# Matrix units and central idempotents of the group algebra

## 1. Premises and conventions

Let $G$ be a finite group with $h$ elements and identity $E$. In a product $RS$ the right-hand factor acts first. Scalars are complex numbers, and an asterisk denotes the complex conjugate.

The **group algebra** $\mathbb{C}G$ is the set of formal sums

$$x=\sum_{R\in G}x(R)\,R$$

with complex coefficients $x(R)$. The group elements are linearly independent by definition, so $\mathbb{C}G$ is a vector space of dimension $h$. Two sums are multiplied by expanding the brackets and using the group product.

> **Predict.** Which coefficient does a given group element $T$ carry in the product $xy$?

The expansion is $xy=\sum_{R,S}x(R)\,y(S)\,RS$. For each $R$, the equation $RS=T$ has the single solution $S=R^{-1}T$. The coefficient of $T$ is therefore

$$(x\star y)(T)=\sum_R x(R)\,y(R^{-1}T). \tag{1}$$

This operation on the coefficient functions is called **convolution**.

Let the labels $a,b$ run over a complete set of inequivalent irreducible representations of $G$. For each one, fix a set of unitary matrices $D^a(R)$ of dimension $d_a$, so that

$$D^a(RS)=D^a(R)\,D^a(S),\qquad D^a_{ij}(R^{-1})=D^a_{ji}(R)^*. \tag{2}$$

The character is $\chi_a(R)=\sum_i D^a_{ii}(R)$. We take two theorems on finite groups as premises. The first is the great orthogonality theorem for unitary irreducible matrices,

$$\sum_R D^a_{ij}(R)^*\,D^b_{kl}(R)=\frac{h}{d_a}\,\delta_{ab}\,\delta_{ik}\,\delta_{jl}. \tag{3}$$

The second is the dimension theorem for a complete set of irreducible representations,

$$\sum_a d_a^2=h. \tag{4}$$

## 2. The elements $e^a_{ij}$ and their shift rule

Each position $(i,j)$ in each representation supplies a function $D^a_{ij}(R)$ on the group. Use its complex conjugate as the coefficient function of an algebra element:

$$e^a_{ij}=\frac{d_a}{h}\sum_R D^a_{ij}(R)^*\,R,\qquad i,j=1,\dots,d_a. \tag{5}$$

> **Predict.** Multiply $e^a_{ij}$ from the left by a group element $S$. The result is a combination of elements of the same kind. Which of the labels $a$, $i$, $j$ stay fixed?

Substitute $T=SR$. Left multiplication by $S$ permutes the group, so $T$ runs once through $G$ when $R$ does:

$$S\,e^a_{ij}=\frac{d_a}{h}\sum_R D^a_{ij}(R)^*\,SR=\frac{d_a}{h}\sum_T D^a_{ij}(S^{-1}T)^*\,T.$$

The first part of (2) splits the matrix element, and the second part removes the inverse:

$$D^a_{ij}(S^{-1}T)^*=\sum_m D^a_{im}(S^{-1})^*\,D^a_{mj}(T)^*=\sum_m D^a_{mi}(S)\,D^a_{mj}(T)^*.$$

The sum over $T$ now rebuilds the definition (5), with $m$ in place of $i$:

$$S\,e^a_{ij}=\sum_m D^a_{mi}(S)\,e^a_{mj}. \tag{6}$$

The labels $a$ and $j$ stay fixed. The first index transforms like the index of a basis vector of representation $a$. The complex conjugate in (5) has combined with the one from unitarity, which leaves $D^a_{mi}(S)$ unconjugated in (6).

## 3. The product rule

> **Predict.** The element $e^a_{ij}$ is a sum of group elements, and (6) tells how each of them acts on $e^b_{kl}$. Which theorem evaluates the sum, and what survives?

Expand the left factor by (5) and apply (6) to each term:

$$e^a_{ij}\,e^b_{kl}=\frac{d_a}{h}\sum_R D^a_{ij}(R)^*\,R\,e^b_{kl}=\sum_m\left[\frac{d_a}{h}\sum_R D^a_{ij}(R)^*\,D^b_{mk}(R)\right]e^b_{ml}.$$

By the orthogonality theorem (3), the bracket equals $\delta_{ab}\,\delta_{im}\,\delta_{jk}$. The prefactor $d_a/h$ in (5) cancels the factor $h/d_a$ in (3). The sum over $m$ keeps the term $m=i$, so

$$\boxed{e^a_{ij}\,e^b_{kl}=\delta_{ab}\,\delta_{jk}\,e^a_{il}} \tag{7}$$

Let $M_{ij}$ be the square matrix with a 1 in row $i$ and column $j$ and zeros elsewhere. Row-by-column multiplication gives $M_{ij}M_{kl}=\delta_{jk}M_{il}$, which is (7) for $a=b$. The $e^a_{ij}$ are therefore called **matrix units**.

Three cases of (7) follow by choosing indices. A diagonal unit is **idempotent**, meaning that it equals its own square: $e^a_{ii}e^a_{ii}=e^a_{ii}$. An off-diagonal unit has square zero. Units from different representations have product zero in either order.

## 4. The matrix units form a basis

Extend each representation linearly from the group to the algebra by defining

$$\hat x^a=\sum_R x(R)\,D^a(R). \tag{8}$$

The $d_a\times d_a$ matrix $\hat x^a$ is called **block** $a$ of $x$, and the list of all blocks is the Fourier transform of $x$ on the group.

> **Predict.** What are the blocks of $e^a_{ij}$ itself? What do they imply about linear independence?

Insert the coefficients of (5) into (8) and use (3). The $(k,l)$ entry of block $b$ is

$$\frac{d_a}{h}\sum_R D^a_{ij}(R)^*\,D^b_{kl}(R)=\delta_{ab}\,\delta_{ik}\,\delta_{jl}. \tag{9}$$

Thus block $a$ of $e^a_{ij}$ is $M_{ij}$, and its other blocks vanish.

Now take any combination $x=\sum_{a,i,j}c^a_{ij}\,e^a_{ij}$. The map (8) is linear, so (9) gives $\hat x^a_{ij}=c^a_{ij}$. If $x=0$, all its blocks vanish, and hence so do all the $c^a_{ij}$. The matrix units are therefore linearly independent.

Their number is $\sum_a d_a^2$, which equals $h$ by (4). A set of $h$ independent vectors in a space of dimension $h$ is a basis. Every element consequently has the unique expansion

$$x=\sum_a\sum_{i,j}\hat x^a_{ij}\,e^a_{ij}. \tag{10}$$

To recover the original coefficients, compare the coefficient of $R$ on the two sides of (10). With (5) and $D^a_{ij}(R)^*=D^a_{ji}(R^{-1})$, this gives the inversion formula

$$x(R)=\frac1h\sum_a d_a\sum_{i,j}D^a_{ji}(R^{-1})\,\hat x^a_{ij}=\frac1h\sum_a d_a\,\mathrm{tr}\!\left[D^a(R^{-1})\,\hat x^a\right]. \tag{11}$$

## 5. The central idempotents

Add the diagonal units of one representation. The diagonal matrix elements in (5) add up to the character:

$$e^a=\sum_i e^a_{ii}=\frac{d_a}{h}\sum_R\chi_a(R)^*\,R. \tag{12}$$

A trace is unchanged by a change of basis, so $e^a$ does not depend on which unitary matrices were fixed for representation $a$.

> **Predict.** Use (7) and (10) to find $e^ae^b$, the difference $e^ax-xe^a$, and the sum $\sum_a e^a$.

**Products.** The rule (7) gives

$$e^ae^b=\sum_{i,k}e^a_{ii}\,e^b_{kk}=\delta_{ab}\sum_{i,k}\delta_{ik}\,e^a_{ik}=\delta_{ab}\,e^a. \tag{13}$$

Each $e^a$ is idempotent, and two different ones are **orthogonal**, meaning that their product is zero.

**Commutation.** By (7), both $e^a\,e^b_{kl}$ and $e^b_{kl}\,e^a$ equal $\delta_{ab}\,e^a_{kl}$. Applying this to each term of (10) gives

$$e^a\,x=\sum_{k,l}\hat x^a_{kl}\,e^a_{kl}=x\,e^a. \tag{14}$$

An element that commutes with the whole algebra is called **central**, so each $e^a$ is central.

**Sum.** The blocks of the identity are the unit matrices, $D^a_{ij}(E)=\delta_{ij}$. Setting $x=E$ in (10) gives

$$E=\sum_a\sum_i e^a_{ii}=\sum_a e^a. \tag{15}$$

The dimension theorem entered this last result through (10), whereas (13) needed just the product rule.

> **Predict.** Can a central element exist that is not a combination of the $e^a$?

Let $z$ be central. Its expansion (10) and the rule (7) give

$$z\,e^a_{kl}=\sum_i\hat z^a_{ik}\,e^a_{il},\qquad e^a_{kl}\,z=\sum_j\hat z^a_{lj}\,e^a_{kj}.$$

These two expressions are equal, and the units are independent. Comparing coefficients yields $\hat z^a_{ik}=0$ for $i\ne k$, and $\hat z^a_{kk}=\hat z^a_{ll}$. Each block is thus a number $\lambda_a$ times the unit matrix, and $z=\sum_a\lambda_ae^a$. The answer is no: the $e^a$ span the central elements.

Let $K$ be the sum of the $n_K$ members of a conjugacy class, on which the character has the value $\chi_a(K)$. Conjugation permutes the class, so $SKS^{-1}=K$ and $K$ is central. The trace of its block is both $d_a\lambda_a$ and $n_K\chi_a(K)$, and therefore

$$K=\sum_a\frac{n_K\,\chi_a(K)}{d_a}\,e^a. \tag{16}$$

## 6. Convolution becomes matrix multiplication

> **Predict.** Expand both $x$ and $y$ in matrix units. What are the blocks of $xy$, and in which order do the factors appear?

Multiply the two expansions and use (7):

$$xy=\sum_{a,i,j}\;\sum_{b,k,l}\hat x^a_{ij}\,\hat y^b_{kl}\,\delta_{ab}\,\delta_{jk}\,e^a_{il}=\sum_{a,i,l}\left(\sum_j\hat x^a_{ij}\,\hat y^a_{jl}\right)e^a_{il}.$$

The expansion (10) is unique, so the bracket is the $(i,l)$ entry of block $a$ of $xy$. By (1), the coefficient function of $xy$ is $x\star y$. Hence

$$\boxed{\sum_T(x\star y)(T)\,D^a(T)=\hat x^a\,\hat y^a} \tag{17}$$

The matrices stand in the same order as the algebra elements.

The map from $x$ to its list of blocks is linear by (8). It is one-to-one by (11), and (9) shows that it reaches every list of blocks. It preserves products by (17). It is therefore an isomorphism of algebras,

$$\boxed{\mathbb{C}G\;\cong\;\bigoplus_a \mathrm{Mat}_{d_a}(\mathbb{C})} \tag{18}$$

Here $\mathrm{Mat}_d(\mathbb{C})$ is the algebra of complex $d\times d$ matrices, and the summands are multiplied separately. By (14), multiplication by $e^a$ extracts summand $a$, and $e^a$ is the identity of that summand.

These results hold under the premises of Section 1: a finite group, complex scalars, and a complete set of inequivalent irreducible representations in unitary form.

## 7. Action on a space of orbitals

Let $G$ act on a finite-dimensional inner-product space $V$ through unitary operators $\Gamma(R)$ with $\Gamma(RS)=\Gamma(R)\Gamma(S)$. Define $\Gamma(x)=\sum_R x(R)\Gamma(R)$, and abbreviate $\Gamma(x)v$ as $xv$. Every product relation in the algebra then holds for the operators.

> **Predict.** What is the adjoint of $\Gamma(e^a_{ij})$?

Taking the adjoint conjugates the coefficients and turns $\Gamma(R)$ into $\Gamma(R^{-1})$. The substitution $T=R^{-1}$ and (2) then give

$$\Gamma(e^a_{ij})^\dagger=\frac{d_a}{h}\sum_T D^a_{ij}(T^{-1})\,\Gamma(T)=\Gamma(e^a_{ji}). \tag{19}$$

The operators $\Gamma(e^a_{ii})$ and $\Gamma(e^a)$ are thus Hermitian and idempotent, which makes them orthogonal projectors. By (7) and (15), the ranges of the $\Gamma(e^a_{ii})$ are mutually orthogonal and together span $V$.

Choose a unit vector $v_1$ in the range of $\Gamma(e^a_{11})$, and define its **partners** by $v_i=e^a_{i1}v_1$. Equations (19) and (7) give

$$\langle v_i|v_j\rangle=\langle v_1|e^a_{1i}\,e^a_{j1}\,v_1\rangle=\delta_{ij},$$

so the partners are orthonormal. Applying (6) to each group element in $x$ gives

$$x\,v_j=\sum_i v_i\,\hat x^a_{ij}. \tag{20}$$

On a set of partners, the matrix of any algebra element is its block.

The operator $\Gamma(e^a_{i1})$ maps the range of $\Gamma(e^a_{11})$ onto that of $\Gamma(e^a_{ii})$, with inverse $\Gamma(e^a_{1i})$. These $d_a$ ranges therefore share one dimension $n_a$, the number of independent partner sets. The trace of a projector is the dimension of its range, so $d_an_a=\mathrm{tr}\,\Gamma(e^a)$. With (12), this becomes

$$n_a=\frac1h\sum_R\chi_a(R)^*\,\mathrm{tr}\,\Gamma(R). \tag{21}$$

## 8. The algebra of $C_{3v}$ on the H orbitals of NH₃

Model NH₃ as a pyramid with nitrogen on the $z$ axis. The hydrogen sites 1, 2, 3 form an equilateral triangle around that axis, at azimuths $0$, $2\pi/3$ and $4\pi/3$. Each site carries one $s$ orbital, and the orbitals $s_1,s_2,s_3$ are assumed orthonormal.

Let $C$ be the rotation by $2\pi/3$ that sends $s_1\to s_2\to s_3\to s_1$. Let $\sigma_k$ be the reflection that fixes $s_k$ and exchanges the other two orbitals. The group $C_{3v}$ consists of $E,C,C^2,\sigma_1,\sigma_2,\sigma_3$, so $h=6$. Following the sites through two operations gives $C^3=\sigma_k^2=E$, $\sigma_kC=C^2\sigma_k$, and

$$\begin{gathered}C\sigma_1=\sigma_3,\qquad C\sigma_2=\sigma_1,\qquad C\sigma_3=\sigma_2,\\ \sigma_1\sigma_2=\sigma_2\sigma_3=\sigma_3\sigma_1=C,\\ \sigma_2\sigma_1=\sigma_3\sigma_2=\sigma_1\sigma_3=C^2.\end{gathered} \tag{22}$$

The action on the two Cartesian components perpendicular to the axis defines a two-dimensional representation. It is labelled by an upright $\mathrm E$, distinct from the identity $E$. Its determinant is the representation $\mathrm A_2$, and $\mathrm A_1$ is the trivial representation. With $r=\sqrt3/2$, the matrix elements are as follows.

| Function | $E$ | $C$ | $C^2$ | $\sigma_1$ | $\sigma_2$ | $\sigma_3$ |
|---|---|---|---|---|---|---|
| $D^{\mathrm A_1}$ | $1$ | $1$ | $1$ | $1$ | $1$ | $1$ |
| $D^{\mathrm A_2}$ | $1$ | $1$ | $1$ | $-1$ | $-1$ | $-1$ |
| $D^{\mathrm E}_{11}$ | $1$ | $-1/2$ | $-1/2$ | $1$ | $-1/2$ | $-1/2$ |
| $D^{\mathrm E}_{12}$ | $0$ | $-r$ | $r$ | $0$ | $-r$ | $r$ |
| $D^{\mathrm E}_{21}$ | $0$ | $r$ | $-r$ | $0$ | $-r$ | $r$ |
| $D^{\mathrm E}_{22}$ | $1$ | $-1/2$ | $-1/2$ | $-1$ | $1/2$ | $1/2$ |

The three characters are distinct, and each meets the irreducibility criterion $\sum_R|\chi_a(R)|^2=h$. Since $1+1+4=6$, the set is complete by (4).

> **Predict.** Each row of the table gives one matrix unit. Write down all six, and find $e^{\mathrm E}$.

The prefactor in (5) is $1/6$ for the first two rows and $1/3$ for the others:

$$\begin{aligned}
e^{\mathrm A_1}&=\tfrac16\,(E+C+C^2+\sigma_1+\sigma_2+\sigma_3),\\
e^{\mathrm A_2}&=\tfrac16\,(E+C+C^2-\sigma_1-\sigma_2-\sigma_3),\\
e^{\mathrm E}_{11}&=\tfrac16\,(2E-C-C^2+2\sigma_1-\sigma_2-\sigma_3),\\
e^{\mathrm E}_{12}&=\tfrac{\sqrt3}{6}\,(-C+C^2-\sigma_2+\sigma_3),\\
e^{\mathrm E}_{21}&=\tfrac{\sqrt3}{6}\,(C-C^2-\sigma_2+\sigma_3),\\
e^{\mathrm E}_{22}&=\tfrac16\,(2E-C-C^2-2\sigma_1+\sigma_2+\sigma_3).
\end{aligned} \tag{23}$$

The two diagonal units add to $e^{\mathrm E}=\tfrac13(2E-C-C^2)$. Adding $e^{\mathrm A_1}+e^{\mathrm A_2}=\tfrac13(E+C+C^2)$ gives $E$, as (15) requires. The decomposition (18) reads $\mathbb{C}\oplus\mathbb{C}\oplus\mathrm{Mat}_2(\mathbb{C})$.

> **Predict.** Which of the three blocks act on the hydrogen orbitals, and on which combinations?

The trace of $\Gamma(R)$ counts the fixed orbitals: 3 for the identity, 0 for a rotation and 1 for a reflection. Equation (21) gives $n_{\mathrm A_1}=1$, $n_{\mathrm A_2}=0$ and $n_{\mathrm E}=1$. Thus $e^{\mathrm A_2}$, although nonzero in the algebra, acts as zero on these orbitals.

In the order of the table, the six operations send $s_1$ to $s_1,s_2,s_3,s_1,s_3,s_2$. Substitution in (23) gives

$$e^{\mathrm A_1}s_1=\frac{s_1+s_2+s_3}{3},\qquad e^{\mathrm E}_{11}s_1=\frac{2s_1-s_2-s_3}{3},\qquad e^{\mathrm E}_{21}s_1=\frac{s_2-s_3}{\sqrt3}.$$

Normalise the first vector to obtain $\phi_0$, and the second to obtain $\phi_1=\sqrt{3/2}\;e^{\mathrm E}_{11}s_1$. By (7), the partner of $\phi_1$ is $\phi_2=e^{\mathrm E}_{21}\phi_1=\sqrt{3/2}\;e^{\mathrm E}_{21}s_1$. The resulting orthonormal basis is

$$\phi_0=\frac{s_1+s_2+s_3}{\sqrt3},\qquad\phi_1=\frac{2s_1-s_2-s_3}{\sqrt6},\qquad\phi_2=\frac{s_2-s_3}{\sqrt2}. \tag{24}$$

## 9. Numerical illustration: three levels from one convolution

Define a model Hamiltonian on the three orbitals by $H=-\Gamma(w)$, where $w=t_1\sigma_1+t_2\sigma_2+t_3\sigma_3$ and the $t_k$ are real energies. In the basis $s_1,s_2,s_3$,

$$H=-\begin{pmatrix}t_1&t_3&t_2\\ t_3&t_2&t_1\\ t_2&t_1&t_3\end{pmatrix}. \tag{25}$$

In this model, $t_k$ lowers the energy of site $k$ from a common zero and also couples the other two sites. Take the assumed values $t_1=1.2$ eV, $t_2=1.0$ eV and $t_3=0.7$ eV. Their differences represent a perturbation that distinguishes the three sites, and all the energies below belong to this model.

> **Predict.** The element $w$ does not commute with $C$. Can $H$ nevertheless be split into an $\mathrm A_1$ part and an $\mathrm E$ part?

The group products give $Cw=t_2\sigma_1+t_3\sigma_2+t_1\sigma_3$ and $wC=t_3\sigma_1+t_1\sigma_2+t_2\sigma_3$, which differ for the assumed values. By (14), however, $w$ commutes with each $e^a$, as every element of the algebra does. Hence $H$ has no matrix element between $\phi_0$ and the pair $\phi_1,\phi_2$.

Equation (8) and the table give the blocks

$$\hat w^{\mathrm A_1}=\tau,\qquad\hat w^{\mathrm A_2}=-\tau,\qquad\hat w^{\mathrm E}=\begin{pmatrix}\mu&\nu\\ \nu&-\mu\end{pmatrix},$$

with

- $\tau=t_1+t_2+t_3=2.90$ eV,
- $\mu=t_1-\tfrac12(t_2+t_3)=0.350$ eV,
- $\nu=\tfrac{\sqrt3}{2}(t_3-t_2)=-0.260$ eV.

The inversion formula (11) returns the coefficient of $\sigma_1$ as $\tfrac16(\tau+\tau+4\mu)=1.20$ eV, which is $t_1$.

> **Predict.** Which group elements occur in $w^2$? What does (17) then say about the square of $\hat w^{\mathrm E}$?

The convolution has nine terms. By (22), three give $E$, three give $C$ and three give $C^2$:

$$w^2=q\,E+p\,(C+C^2),$$

where $q=t_1^2+t_2^2+t_3^2=2.93$ eV² and $p=t_1t_2+t_2t_3+t_3t_1=2.74$ eV².

In each one-dimensional representation, the block of $w^2$ is $q+2p=8.41$ eV². Squaring the block of $w$ gives the same value, $\tau^2=8.41$ eV².

In the representation $\mathrm E$, the matrices of $C$ and $C^2$ add to minus the unit matrix. The block of $w^2$ is therefore the unit matrix times $q-p=0.190$ eV². Squaring $\hat w^{\mathrm E}$ directly gives the unit matrix times $\mu^2+\nu^2=0.190$ eV², in agreement with (17).

> **Predict.** The three blocks have four eigenvalues between them. Which of these give levels of $H$?

The block $\hat w^{\mathrm E}$ has trace zero, and its square is $q-p$ times the unit matrix. Its eigenvalues are thus $\pm\Delta$, with $\Delta=\sqrt{q-p}=0.436$ eV. By (20), $H$ acts as $-\tau$ on $\phi_0$ and as $-\hat w^{\mathrm E}$ on the pair $\phi_1,\phi_2$. The $\mathrm A_2$ block contributes no level because $n_{\mathrm A_2}=0$.

| Block | Level | From the blocks (eV) | From diagonalising (25) (eV) |
|---|---|---|---|
| $\mathrm A_1$ | $-\tau$ | −2.90 | −2.90 |
| $\mathrm E$ | $-\Delta$ | −0.436 | −0.436 |
| $\mathrm E$ | $+\Delta$ | 0.436 | 0.436 |

If the three $t_k$ had a common value $t$, the element $w$ would be $t$ times the class sum of the reflections. Equation (16) would then give $w=3t\,(e^{\mathrm A_1}-e^{\mathrm A_2})$, and the two $\mathrm E$ levels would coincide at zero. With the assumed unequal values, $w$ is not central, and the model's two $\mathrm E$ levels are split by $2\Delta=0.872$ eV.

The plot below shows the three levels as $t_1$ varies at fixed $t_2=1.0$ eV and $t_3=0.7$ eV, together with the $\mathrm E$ levels when $t_3$ is raised to equal $t_2$. The $\mathrm A_1$ level falls linearly, while the $\mathrm E$ levels $\pm\sqrt{\mu^2+\nu^2}$ avoid each other, coming no closer than $2|\nu|=0.520$ eV at $t_1=\tfrac12(t_2+t_3)=0.85$ eV. For $t_3=t_2$ they meet at the single point where all three $t_k$ are equal and $w$ is central.

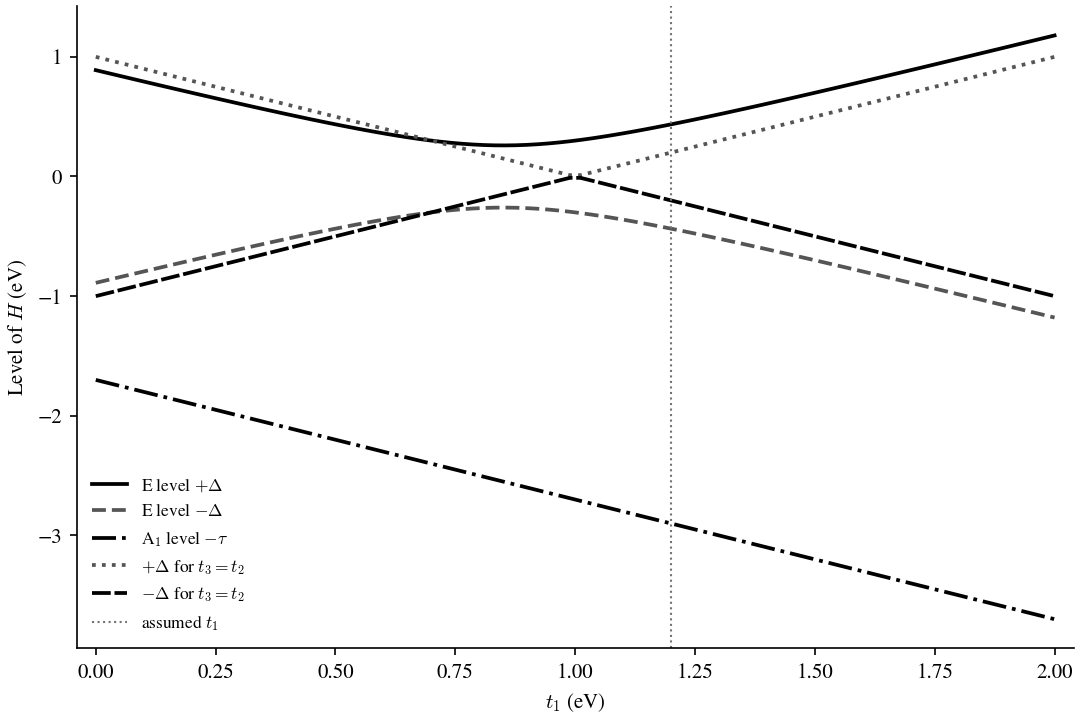

